Dear colleague,

A static field written into a guide with a cubic response converts a pump at frequency $\omega$ into its second harmonic. The eight problems below derive the efficiency of this conversion and evaluate it for a model of your silicon nitride guide, pumped at 1060 nm.

I use SI units. The guide runs along $z$ and is lossless and nonmagnetic. All fields are treated as scalars that stand for one transverse component. I keep one guided mode at each of the frequencies $\omega_1=\omega$ and $\omega_2=2\omega$, and write the optical field as
\begin{equation}
E_o=\frac12\sum_{j=1,2}A_j(z)f_j(x,y)\,e^{i(k_jz-\omega_jt)}+\mathrm{c.c.},\qquad k_j=\frac{n_j\omega_j}{c}.
\label{field}
\end{equation}
Here $n_1$ and $n_2$ are the effective indices at $\omega$ and $2\omega$. The profiles $f_j$ are real and dimensionless and obey
\begin{equation}
\left(\partial_x^2+\partial_y^2+\frac{\omega_j^2}{c^2}\,\epsilon_j(x,y)\right)f_j=k_j^2f_j,
\label{mode}
\end{equation}
where $\epsilon_j$ is the relative permittivity at $\omega_j$. The transverse magnetic field $H$ of a mode is $k_j/(\mu_0\omega_j)$ times its electric field, so the time-averaged Poynting flux gives the power
\begin{equation}
P_j=\tfrac12\epsilon_0c\,n_jN_j|A_j|^2,\qquad N_j=\int f_j^2\,dx\,dy.
\label{power}
\end{equation}
The nonlinear polarization is zero outside the core. Inside it is
\begin{equation}
\mathcal P=\epsilon_0\chi^{(3)}(E_s+E_o)^3,
\label{cubic}
\end{equation}
with $E_s$ the static field and $\chi^{(3)}$ a positive constant, independent of frequency. The wavevector mismatch, which I take to be positive, is
\begin{equation}
\Delta k=k_2-2k_1=\frac{2\omega}{c}(n_2-n_1).
\label{mismatch}
\end{equation}

\paragraph{Problem 1. The written field.}
During writing, let both waves be present with real amplitudes $A_j$ that do not depend on $z$. Suppose that they drive a photocurrent density $\beta\langle E_o^3\rangle$ in the core, where $\beta$ is a constant and the brackets denote the time average. Suppose also that charge accumulates until the conduction current $\sigma(x,y)E_s$ cancels this current locally. Find $E_s$.

\paragraph{Solution.}
Write $E_o=a_1\cos\theta_1+a_2\cos\theta_2$ with $a_j=A_jf_j$ and $\theta_j=k_jz-\omega_jt$. In the cube, the terms in $a_1^3$, $a_2^3$ and $a_1a_2^2$ oscillate at nonzero multiples of $\omega$ and average to zero. The remaining term, $3a_1^2a_2\cos^2\theta_1\cos\theta_2$, contains the time-independent phase $\theta_2-2\theta_1=\Delta k\,z$, and so
\begin{equation}
\langle E_o^3\rangle=\tfrac34a_1^2a_2\cos(\Delta k\,z).
\end{equation}
The balance $\sigma E_s+\beta\langle E_o^3\rangle=0$ then gives
\begin{equation}
E_s=E_0\,g(x,y)\cos Kz,\qquad K=\Delta k,\qquad E_0\,g=-\frac{3\beta a_1^2a_2}{4\sigma}.
\label{grating}
\end{equation}
I choose $E_0>0$ and scale the dimensionless profile $g$ so that the maximum of $|g|$ is one. The grating thus has the wavevector of the mismatch that prevailed during writing. With $\lambda=2\pi c/\omega$, its period is
\begin{equation}
\Lambda=\frac{2\pi}{K}=\frac{\lambda}{2(n_2-n_1)}.
\label{period}
\end{equation}
From here on the grating is frozen and occupies $0\le z\le L$, and you read it by launching the pump alone. I keep $K$ and $\Delta k$ as separate symbols, so that the mismatch during reading may differ from the one that was written.

\paragraph{Problem 2. The effective susceptibility.}
Find the polarization at $2\omega$ that the pump produces in the grating, and the part of it that travels with the harmonic mode when $K=\Delta k$.

\paragraph{Solution.}
The cube in (\ref{cubic}) expands to $E_s^3+3E_s^2E_o+3E_sE_o^2+E_o^3$. With the pump alone, these four terms contain the frequencies $0$; $\omega$; $0$ and $2\omega$; and $\omega$ and $3\omega$, in that order. The source of the second harmonic is therefore the third term. My model retains its components at $\omega$ and $2\omega$ and omits the other three terms, so the indices $n_j$ do not depend on the field strengths. The retained term has the form of a quadratic response,
\begin{equation}
\mathcal P=\epsilon_0\chi^{(2)}E_o^2,\qquad \chi^{(2)}=3\chi^{(3)}E_0\,g\cos Kz.
\end{equation}
Splitting the cosine into exponentials gives
\begin{equation}
\chi^{(2)}=\chi_{\rm eff}\,g\left(e^{iKz}+e^{-iKz}\right),\qquad \chi_{\rm eff}=\tfrac32\chi^{(3)}E_0.
\label{chieff}
\end{equation}
The factor $3$ counts the ways of choosing the static field among the three factors of the cube, and the factor $1/2$ is the weight of each exponential in the cosine.

Write the polarization at $\omega_j$ as $\frac12p_je^{-i\omega_jt}+\mathrm{c.c.}$ The square of the pump field contains $\frac14A_1^2f_1^2e^{2i(k_1z-\omega t)}$, whence
\begin{equation}
p_2=\tfrac12\epsilon_0\chi^{(2)}A_1^2f_1^2e^{2ik_1z}.
\label{source}
\end{equation}
This source has the two wavevectors $2k_1+K$ and $2k_1-K$. For $K=\Delta k$ the first equals $k_2$, so the part that travels with the harmonic mode has the susceptibility $\chi_{\rm eff}\,g$.

\paragraph{Problem 3. The amplitude equation.}
Find the equation for $A_2(z)$ for a slowly varying envelope, that is, with $A_2''$ dropped against $2k_2A_2'$. A prime denotes $d/dz$.

\paragraph{Solution.}
The scalar wave equation at $2\omega$ is
\begin{equation}
\left(\nabla^2+\frac{4\omega^2}{c^2}\,\epsilon_2\right)A_2f_2e^{ik_2z}=-4\mu_0\omega^2p_2.
\end{equation}
By (\ref{mode}) the terms without a derivative of $A_2$ cancel, and the left side becomes $(A_2''+2ik_2A_2')f_2e^{ik_2z}$. Drop $A_2''$, multiply by $f_2$ and integrate over the cross-section. With (\ref{source}) and $\mu_0\epsilon_0=1/c^2$ you obtain
\begin{equation}
2ik_2N_2A_2'=-\frac{2\omega^2}{c^2}\,\chi_{\rm eff}\,O\,A_1^2\left(e^{iKz}+e^{-iKz}\right)e^{-i\Delta kz},
\end{equation}
where the overlap integral is
\begin{equation}
O=\int_{\rm core}g\,f_1^2f_2\,dx\,dy.
\label{overlap}
\end{equation}
I take $O\ne0$ and choose the sign of $f_2$ to make it positive. Inserting $k_2=2\omega n_2/c$ and defining the detuning $\delta=\Delta k-K$ gives
\begin{equation}
A_2'=i\kappa_2A_1^2\left(e^{-i\delta z}+e^{-i(\Delta k+K)z}\right),\qquad
\kappa_j=\frac{\omega\chi_{\rm eff}O}{2n_jcN_j}.
\label{envelope}
\end{equation}

\paragraph{Problem 4. Growth along the grating.}
Integrate (\ref{envelope}) for an undepleted pump, meaning constant $A_1$, with $A_2(0)=0$. Bound the contribution of the second exponential at $\delta=0$, and find the detuning that halves the harmonic power.

\paragraph{Solution.}
With $\mathrm{sinc}\,u=(\sin u)/u$, the integral of $e^{-iqz}$ from $0$ to $L$ is $Le^{-iqL/2}\,\mathrm{sinc}(qL/2)$. Hence
\begin{equation}
A_2(L)=i\kappa_2A_1^2L\left[e^{-i\delta L/2}\,\mathrm{sinc}\frac{\delta L}{2}
+e^{-i(\Delta k+K)L/2}\,\mathrm{sinc}\frac{(\Delta k+K)L}{2}\right].
\end{equation}
At $\delta=0$ the first term in the bracket equals one, and the modulus of the second is at most $1/(KL)$. The second term therefore changes $|A_2|^2$ by a fraction no greater than
\begin{equation}
r=\frac{2}{KL}+\frac{1}{(KL)^2}.
\label{ripple}
\end{equation}
I now take $KL\gg1$ and $|\delta|\ll K$ and keep the first term, which leaves
\begin{equation}
|A_2(L)|^2=|A_1|^4\left(\kappa_2L\,\mathrm{sinc}\frac{\delta L}{2}\right)^2.
\label{growth}
\end{equation}
The positive root of $\mathrm{sinc}^2\xi=1/2$ is $\xi=1.39$, so the power falls to one half at $|\delta|=2\xi/L$. By (\ref{mismatch}), at fixed pump wavelength and fixed prefactor in (\ref{growth}), this detuning corresponds to a change of $n_2-n_1$ from its written value by
\begin{equation}
\Delta n_{1/2}=\frac{\xi\lambda}{2\pi L}.
\label{tolerance}
\end{equation}

\paragraph{Problem 5. The efficiency.}
Express (\ref{growth}) in terms of the guided powers for $K=\Delta k$, and identify the area over which the waves interact.

\paragraph{Solution.}
Equation (\ref{power}) gives $|A_1|^2=2P_1/(\epsilon_0cn_1N_1)$. The harmonic power at the end of the grating is then
\begin{equation}
P_2=\frac{\epsilon_0cn_2N_2}{2}\left(\frac{\omega\chi_{\rm eff}OL}{2n_2cN_2}\right)^2\left(\frac{2P_1}{\epsilon_0cn_1N_1}\right)^2.
\end{equation}
The transverse integrals collect into the overlap area
\begin{equation}
S=\frac{N_1^2N_2}{O^2}
=\frac{\left(\int f_1^2\,dx\,dy\right)^2\int f_2^2\,dx\,dy}{\left(\int_{\rm core}g\,f_1^2f_2\,dx\,dy\right)^2}.
\label{area}
\end{equation}
Rescaling either mode profile leaves $S$ unchanged. For profiles that are uniform over the core and zero outside it, with $g=1$, it equals the core area. The remaining factors give the result:
\begin{equation}
\eta\equiv\frac{P_2}{P_1^2}=\frac{(\omega L\chi_{\rm eff})^2}{2\epsilon_0c^3n_1^2n_2S},\qquad \chi_{\rm eff}=\tfrac32\chi^{(3)}E_0.
\label{result}
\end{equation}
Its premises are a lossless scalar guide with fixed indices, the response (\ref{cubic}), a frozen sinusoidal grating of constant amplitude with $K=\Delta k$ and $KL\gg1$, a slowly varying envelope and an undepleted pump. With a detuning $|\delta|\ll K$, the efficiency is multiplied by $\mathrm{sinc}^2(\delta L/2)$.

\paragraph{Problem 6. Depletion of the pump.}
Let $A_1$ vary as well, keeping the phase-matched terms at $\delta=0$. By how much does (\ref{result}) overestimate the harmonic power?

\paragraph{Solution.}
The cross term of the two waves in $E_o^2$ gives $p_1=\epsilon_0\chi^{(2)}A_2A_1^*f_1f_2e^{i(k_2-k_1)z}$. Here the component $e^{-iKz}$ of the grating is the matched one. Projecting the wave equation at $\omega$ on $f_1$, as in Problem 3, gives $2ik_1N_1A_1'=-(\omega^2/c^2)\chi_{\rm eff}OA_2A_1^*$. The coupled equations are thus
\begin{equation}
A_1'=i\kappa_1A_2A_1^*,\qquad A_2'=i\kappa_2A_1^2.
\end{equation}
Since $n_1N_1\kappa_1=n_2N_2\kappa_2$, they conserve $P_1+P_2$. For a real input amplitude $A_1(0)=a>0$ and $A_2(0)=0$, substitution verifies the solution
\begin{equation}
A_1=\frac{a}{\cosh\Gamma z},\qquad A_2=ia\sqrt{\frac{\kappa_2}{\kappa_1}}\,\tanh\Gamma z,\qquad \Gamma=a\sqrt{\kappa_1\kappa_2}.
\end{equation}
Let $P_1$ now denote the launched power. The definition of $\kappa_j$ gives $(\Gamma L)^2=\eta P_1$, with $\eta$ the expression on the right of (\ref{result}), and so
\begin{equation}
P_2=P_1\tanh^2\sqrt{\eta P_1}.
\label{depleted}
\end{equation}
For $u\ge0$ we have $\tanh u\le u$. The derivative $1-\tanh^2u$ is then at least $1-u^2$, and integration gives $\tanh u\ge u-u^3/3$. For $\eta P_1\le3$, squaring these bounds yields
\begin{equation}
1-\tfrac23\eta P_1\le\frac{P_2}{\eta P_1^2}\le1.
\label{bound}
\end{equation}
Depletion therefore lowers the harmonic power below $\eta P_1^2$ by a fraction of at most $\frac23\eta P_1$.

\paragraph{Problem 7. Modes of a model guide.}
Take a core of width $w$ and height $h$, with index $n_{c,j}$ at $\omega_j$, clad above and below by a medium of lower index $n_{b,j}$. As the model of lateral confinement, require the field to vanish at $x=\pm w/2$. Find $n_j$ and $S$ for the two fundamental modes. Assume $g=1$ throughout the core, which in (\ref{grating}) corresponds to $\sigma\propto f_1^2f_2$.

\paragraph{Solution.}
Equation (\ref{mode}) separates as $f_j=\cos(\pi x/w)\,Y_j(y)$. In the scaled coordinate $s=2y/h$, the even solution that decays in the cladding is
\begin{equation}
Y_j=\cos u_js\quad(|s|\le1),\qquad Y_j=\cos u_j\;e^{-v_j(|s|-1)}\quad(|s|>1).
\end{equation}
Continuity of the slope at $|s|=1$ requires $v_j=u_j\tan u_j$. Equality of $k_j$ in core and cladding requires $u_j^2+v_j^2=V_j^2$, with $V_j$ defined below. For the fundamental mode, $0<u_j<\pi/2$, the two conditions combine into
\begin{equation}
u_j=V_j\cos u_j,\qquad v_j=V_j\sin u_j,\qquad V_j=\frac{\omega_jh}{2c}\sqrt{n_{c,j}^2-n_{b,j}^2}.
\label{slab}
\end{equation}
On that interval $u-V_j\cos u$ rises monotonically from $-V_j$ to $\pi/2$, so there is one root. Equation (\ref{mode}) in the core then gives
\begin{equation}
n_j^2=n_{c,j}^2-\frac{c^2}{\omega_j^2}\left(\frac{4u_j^2}{h^2}+\frac{\pi^2}{w^2}\right).
\label{index}
\end{equation}

Across the width, $\cos^2(\pi x/w)$ integrates to $w/2$ and $\cos^3(\pi x/w)$ to $4w/(3\pi)$. The integral of $Y_j^2$ over $s$ is $1+(\sin u_j\cos u_j)/u_j+(\cos^2u_j)/v_j$, which the slope condition reduces to $1+1/v_j$. Therefore
\begin{equation}
N_j=\frac{wh}{4}\left(1+\frac1{v_j}\right),\qquad O=\frac{2wh}{3\pi}\,J,
\end{equation}
where $J$ is the integral of $\cos^2(u_1s)\cos(u_2s)$ from $-1$ to $1$. Writing this product as a sum of cosines gives
\begin{equation}
J=\mathrm{sinc}\,u_2+\frac{\mathrm{sinc}(2u_1-u_2)+\mathrm{sinc}(2u_1+u_2)}{2}.
\end{equation}
The overlap area (\ref{area}) becomes
\begin{equation}
S=\frac{9\pi^2}{256}\,\frac{wh}{J^2}\left(1+\frac1{v_1}\right)^2\left(1+\frac1{v_2}\right).
\label{modelarea}
\end{equation}

\paragraph{Problem 8. The nitride guide pumped at 1060 nm.}
Represent your silicon nitride guide by the model of Problem 7, with the following assumed parameters. The core has $w=1500$ nm and $h=400$ nm. Its index is 2.00 at the pump and 2.05 at the harmonic, and the cladding indices are 1.45 and 1.46. Assume also $\chi^{(3)}=3000$ pm$^2$/V$^2$ and a grating with $E_0=100$ V/$\mu$m and $L=10$ mm. All results below belong to this model.

Find the period, the efficiency, the harmonic power for a launched power $P_1=100$ mW, and the index tolerance. Then find the field amplitude that a made-up reading of $P_2=0.10$ mW at the same pump power would imply.

\paragraph{Solution.}
The harmonic has a vacuum wavelength of 530 nm. Equations (\ref{slab}) and (\ref{index}) give the mode parameters:

\begin{center}
\begin{tabular}{lcccc}
mode & $V_j$ & $u_j$ & $v_j$ & $n_j$\\
\hline
pump & 1.633 & 0.9500 & 1.328 & 1.798\\
harmonic & 3.412 & 1.209 & 3.191 & 1.978
\end{tabular}
\end{center}

The index difference is $n_2-n_1=0.180$. By (\ref{period}) the written grating has the period $\Lambda=2.95$ $\mu$m, or $K=2.13$ $\mu$m$^{-1}$. With $J=1.24$, equation (\ref{modelarea}) gives $S=0.546$ $\mu$m$^2$, and (\ref{chieff}) gives $\chi_{\rm eff}=0.450$ pm/V. Inserting these in (\ref{result}), you find
\begin{equation}
\eta=0.0384\ \mathrm{W}^{-1},\qquad P_2=\eta P_1^2=0.3837\ \mathrm{mW}.
\end{equation}

By (\ref{ripple}), the unmatched component of the grating changes this power by at most 93.9 parts per million. By (\ref{bound}), depletion lowers it by at most 0.26 percent, and (\ref{depleted}) gives 0.3827 mW. By (\ref{tolerance}), the output is halved if $n_2-n_1$ moves from its written value by an absolute amount of 23.5 millionths.

The harmonic power bends away from the square law as the launched power approaches $1/\eta=26.1$ W, and beyond that it tends to full conversion, $P_2=P_1$. The figure shows this by plotting (\ref{depleted}) and the undepleted result $\eta P_1^2$ against $P_1$ for the model guide, with the phase-matched grating held at $E_0=100$ V/$\mu$m and $L=10$ mm. Your pump of 100 mW lies far below the bend, where the two curves are indistinguishable.

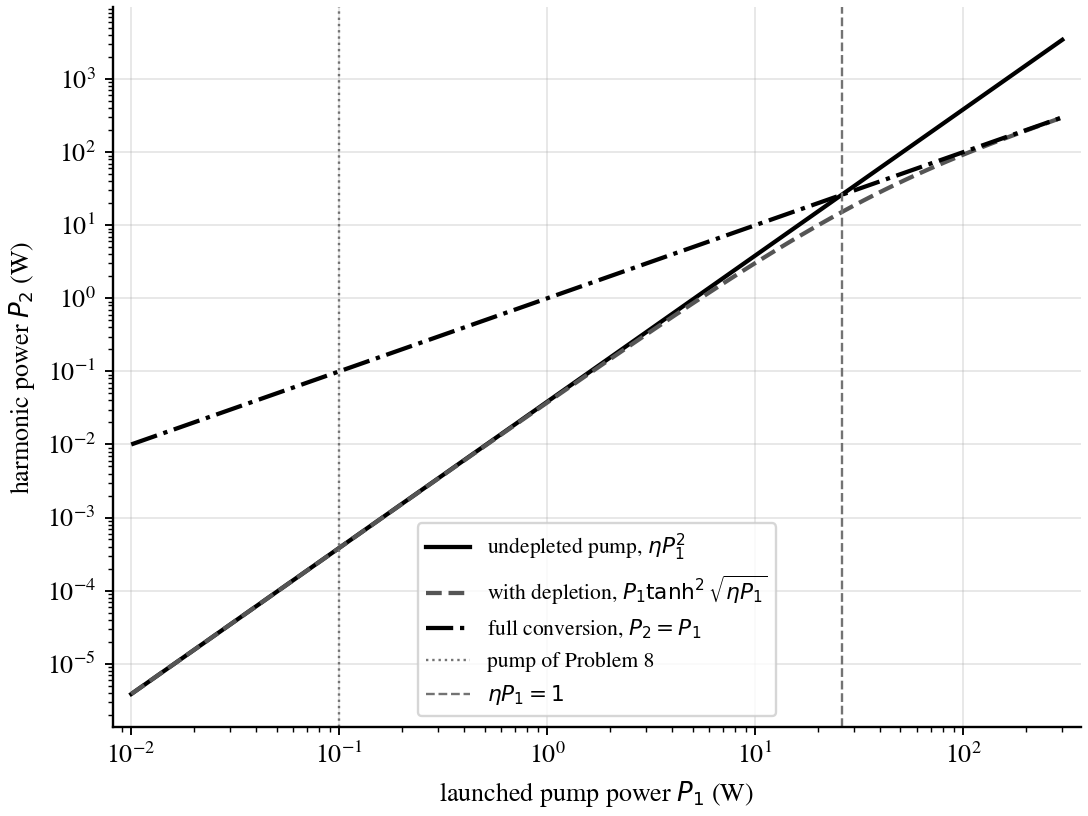

To interpret the reading, solve (\ref{result}) for the field:
\begin{equation}
E_0=\frac{2}{3\chi^{(3)}}\,\frac{\sqrt{2\epsilon_0c^3n_1^2n_2S\,P_2}}{\omega LP_1}.
\end{equation}
For known modes and grating length, the two powers thus determine the product $\chi^{(3)}E_0$. A phase-matched output of 0.10 mW implies $\chi_{\rm eff}=0.230$ pm/V, which for the assumed $\chi^{(3)}$ is a written field of amplitude $E_0=51.1$ V/$\mu$m.

Yours sincerely